# Kondo screening threshold for a magnetic defect in a pseudogap channel

A magnetic defect in a two-dimensional channel is modelled as a spin 1/2 coupled to electrons whose density of states vanishes at the Fermi level. For bands $E=\pm\hbar v k$, the states per area, spin and cone below energy $E$ number $k^2/4\pi$. Their density is therefore $|E|/(2\pi\hbar^2v^2)$, a power law with exponent $r=1$. The derivations keep $r$ general, and a later section returns to $r=1$.

## Model and result

The spin $\mathbf S$ couples antiferromagnetically to the electron spin at site 0:

$$H=H_{\rm band}+J\,\mathbf S\cdot\mathbf s_0,\qquad \mathbf s_0=\tfrac12 c_0^\dagger\boldsymbol\sigma c_0,\qquad J>0 .$$

The local density of states per spin is $\rho(\epsilon)=\rho_0|\epsilon/D|^r$ for $|\epsilon|<D$. Energies are measured from the Fermi level, the band is particle-hole symmetric, and $j=\rho_0J$. "Impurity" quantities are those of the full system minus those of the host alone.

**Result.** For small $r>0$, a threshold $j_c=r$ separates a free moment from a screened one. The crossover temperature vanishes as $T^*\propto(j-j_c)^{\nu}$ with $1/\nu=r$, to leading order in $r$. The symmetric screened phase has

$$S_{\rm imp}=2rk_B\ln2,\qquad k_BT\chi_{\rm imp}=r/8,$$

and is stable against symmetric perturbations for $r<1/2$. Here $\chi=-\partial^2F/\partial h^2$, where $h$ is the Zeeman splitting.

Two facts about free fermions serve both routes.

**Fact A: a fractional level.** Suppose the impurity adds $r\,\delta(\omega)$ to the density of states of each spin. Then

$$F=-rk_BT\sum_{\pm}\ln\!\left(1+e^{\pm h/2k_BT}\right).$$

Differentiating at $h=0$ gives the stated $S_{\rm imp}$ and $\chi_{\rm imp}$.

**Fact B: a local interaction.** Let a local fermion $\psi$ have spectral density $\propto|\omega|^{-r}$ with $0<r<1$. Its correlator falls as $\tau^{-(1-r)}$, so $\psi$ has scaling dimension $(1-r)/2$. An interaction $U(n_\uparrow-\frac12)(n_\downarrow-\frac12)$ contains four such operators, hence

$$\frac{dU}{dl}=[1-2(1-r)]\,U=(2r-1)\,U .$$

It fades at low energy for $r<1/2$ and grows for $r>1/2$. The bilinear $\psi^\dagger\partial_\tau\psi$ has eigenvalue $r-1<0$ and fades.

## Route 1: lower the cutoff

**Step 1: remove a shell.** Reduce the band edge from $\Lambda$ to $\Lambda-d\Lambda$. An electron can scatter through an empty state at $+\Lambda$ or exchange with a filled state at $-\Lambda$. To second order in $J$, for external energies small against $\Lambda$, the two processes add

$$-\frac{J^2}{4}\frac{\rho(\Lambda)d\Lambda}{\Lambda}\sum_{ab}S^aS^b[\sigma^a,\sigma^b].$$

The relative minus sign comes from fermion exchange. The spin algebra gives $\sum_{ab}S^aS^b[\sigma^a,\sigma^b]=-2\,\mathbf S\cdot\boldsymbol\sigma$. Comparison with $\frac J2\mathbf S\cdot\boldsymbol\sigma$ yields

$$dJ=J^2\rho(\Lambda)\,d\Lambda/\Lambda .$$

**Step 2: use a dimensionless coupling.** Define $j(l)=\rho(\Lambda)J(\Lambda)$ and $l=\ln(D/\Lambda)$. The falling density contributes $-rj$, so

$$\frac{dj}{dl}=-rj+j^2 .$$

The nonzero fixed point is $j_c=r$. The slope there is $-r+2r=r>0$, so the point is unstable and $1/\nu=r$. Terms of order $j^3$ shift both values by order $r^2$.

**Step 3: solve the flow.** The equation for $1/j$ is linear, and with $j(0)=j_0$

$$j(l)=\frac{r}{1+(r/j_0-1)e^{rl}} .$$

For $j_0<r$ the coupling flows to zero. For $j_0>r$ it diverges at the scale

$$k_BT^*=D\,(1-r/j_0)^{1/r}.$$

Curves that start on opposite sides of $j_0=r$ move apart as the cutoff is lowered. They show the solution $j(l)$ for an assumed $r$ = 0.1 and five starting values $j_0$. The coupling stays constant at $j_0=r$, falls when it starts below this value and rises ever more steeply when it starts above.

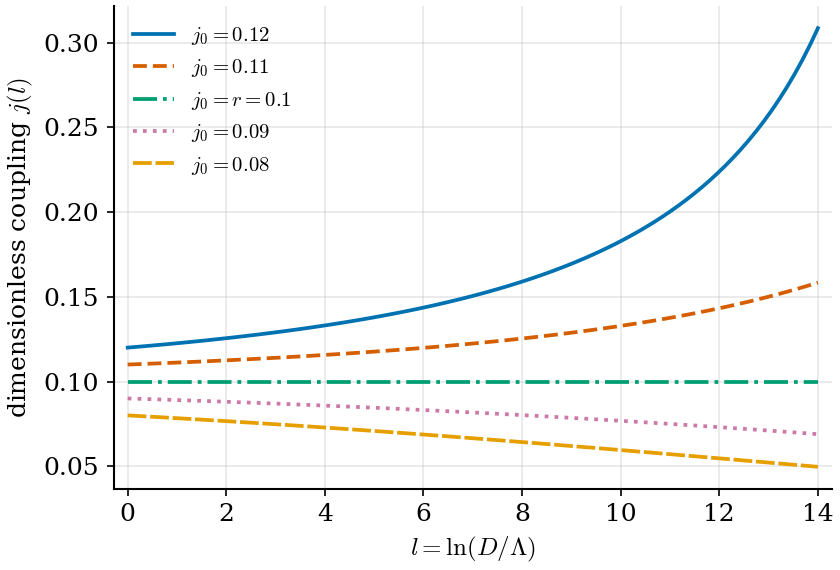

**Step 4: examine strong coupling.** Write the band as a chain starting at site 0. At $J=\infty$ the defect and one electron on site 0 form a singlet, which removes site 0 from the chain. For each spin,

$$\frac{\det(z-H_{\rm without\,0})}{\det(z-H_{\rm band})}=G_{00}(z).$$

For $0<r<1$ and small $y>0$,

$$G_{00}(iy)=-i\,\frac{\pi\rho_0}{\cos(\pi r/2)}\left(\frac yD\right)^r .$$

The trace of the Green function changes by $\partial_z\ln G_{00}=r/z$. This is a level of weight $r$ at zero energy, and Fact A gives $S_{\rm imp}$ and $\chi_{\rm imp}$.

**Step 5: test stability.** With hopping $t_0$ between sites 0 and 1, the shortened chain obeys $G_{11}=(z-1/G_{00})/t_0^2\propto z^{-r}$. At large finite $J$, virtual breaking of the singlet produces an interaction on site 1. Particle-hole symmetry forbids a potential there. Fact B then gives stability for $r<1/2$.

## Route 2: find the hybridisation saddle point

**Step 1: enlarge the spin.** Represent the spin by fermions $f_\sigma$ with $\sum_\sigma f^\dagger_\sigma f_\sigma=1$. Since $\mathbf S\cdot\mathbf s$ equals half the spin exchange minus 1/4, the coupling extends to $N$ flavours as

$$H_J=-\frac JN\,A A^\dagger,\qquad A=\sum_\sigma f_\sigma^\dagger c_{0\sigma},$$

up to one-body terms, with $N/2$ fermions in the $f$ level. At $N=2$ this has the original exchange strength. The potential needed to keep particle-hole symmetry is of order $1/N$ and drops out as $N\to\infty$.

**Step 2: minimise the energy.** At large $N$, a static hybridisation $V$ replaces the product. Symmetry keeps the $f$ level at zero energy. Let

$$g(y)=-{\rm Im}\,G_{00}(iy)=y\int\frac{\rho(\epsilon)\,d\epsilon}{y^2+\epsilon^2}.$$

The zero-temperature energy per flavour, relative to $V=0$, is

$$\frac{E}{N}=\frac{V^2}{J}-\frac1\pi\int_0^\infty dy\,\ln\!\left[1+\frac{V^2g(y)}{y}\right].$$

Its stationary point at $V\ne0$ satisfies

$$\frac1J=\frac1\pi\int_0^\infty dy\,\frac{g}{y+V^2g}.$$

**Step 3: locate the threshold.** The right side decreases with $V^2$, so a solution exists when $1/J$ lies below its value at $V=0$:

$$\frac1{J_c}=\int\frac{\rho(\epsilon)}{2|\epsilon|}d\epsilon=\frac{\rho_0}{r}\quad\Rightarrow\quad j_c=r .$$

For $J<J_c$ the energy is lowest at $V=0$, and the moment is free.

**Step 4: find the crossover scale.** At small $y$, $g=ay^r$ with $a=\pi\rho_0D^{-r}/\cos(\pi r/2)$. Define $y^*$ by $y^*=V^2a\,y^{*r}$ and set $y=y^*x$. Subtracting the saddle equation from its threshold value gives, for $0<r<1/2$ and $V\to0$,

$$\frac1{J_c}-\frac1J=\frac{a\,y^{*r}}{\pi}\int_0^\infty\frac{x^{r-1}dx}{1+x^{1-r}} .$$

The condition $r<1/2$ makes the integral converge at large $x$. Its value is $\pi/[(1-r)\sin(\pi r/(1-r))]$. Multiplication by $r/\rho_0$ gives

$$1-\frac rj=C(r)\left(\frac{y^*}{D}\right)^r,\qquad C(r)=\frac{\pi r}{(1-r)\cos(\pi r/2)\sin[\pi r/(1-r)]} .$$

With $k_BT^*=y^*$, this again means $1/\nu=r$. Since $C=1+7\pi^2r^2/24+O(r^3)$, the factor $C^{-1/r}$ tends to 1 as $r\to0$, and the scale of Route 1 is recovered.

**Step 5: examine the screened phase.** The hybridised level contributes the determinant factor $z-V^2G_{00}(z)\propto z^r$ for each flavour. The trace changes by $r/z$, and Fact A at $N=2$ gives $S_{\rm imp}$ and $\chi_{\rm imp}$. The $f$ propagator varies as $z^{-r}$. Penalising empty and doubly occupied $f$ states beyond the average constraint introduces the interaction of Fact B, so stability again requires $r<1/2$.

**Worked comparison.** Take a model with assumed $r$ = 0.1, $j$ = 0.2 and $D$ = 1 eV. Route 1 gives $T^*$ = 11.3 K. The near-threshold formula of Route 2 gives 8.17 K.

## Back to the linear channel, $r=1$

**Weak coupling.** The flow equation at small $j$ does not require small $r$. With the same $D$ and an assumed $j_0$ = 0.05, lowering the cutoff to $k_BT$ at 300 K reduces the coupling to 0.00136. As the cutoff goes to zero, $j\to0$ and the moment is free.

**Symmetric screening.** The interaction eigenvalue $2r-1$ is positive for $r>1/2$ and reaches 1 at $r=1$, up to logarithms in $G_{00}$. The symmetric singlet is therefore not a stable phase.

**Broken particle-hole symmetry.** A level shift $\epsilon_f\ne0$ makes the determinant factor finite at zero energy. The fractional level disappears, so $S_{\rm imp}=0$ and $k_BT\chi_{\rm imp}=0$ as $T\to0$. The low-energy local fermion now has spectral density $|\omega|^r$ and dimension $(1+r)/2$. The interaction eigenvalue becomes $1-2(1+r)=-1-2r<0$, so asymmetry stabilises the singlet.

**Marginal exponent.** Tune the asymmetric system to a crossing between a free doublet $|\sigma\rangle$ and a singlet $|s\rangle$. The term $\lambda\sum_\sigma|\sigma\rangle\langle s|c_{0\sigma}+{\rm h.c.}$ has eigenvalue $1-(1+r)/2=(1-r)/2$. It grows for $r<1$, is marginal at $r=1$ and fades for $r>1$. Thus $r=1$ acts as the upper critical dimension of this transition.

## What each route assumes

- **Route 1** assumes small $j$ near the threshold, hence small $r$, and keeps terms through $j^2$. Its screened phase is expanded about $J=\infty$. It uses the physical two-component spin throughout.
- **Route 2** assumes $N\to\infty$ and a static hybridisation. Its threshold needs $r>0$, and its exponent needs $0<r<1/2$. Applying it to $N=2$ is an extrapolation, supported at small $r$ by agreement with Route 1.
- **Both routes** assume one defect, one screening channel, a power-law density of states and a Fermi level at its zero. They share Facts A and B, while their derivations of $j_c$ and $\nu$ are separate.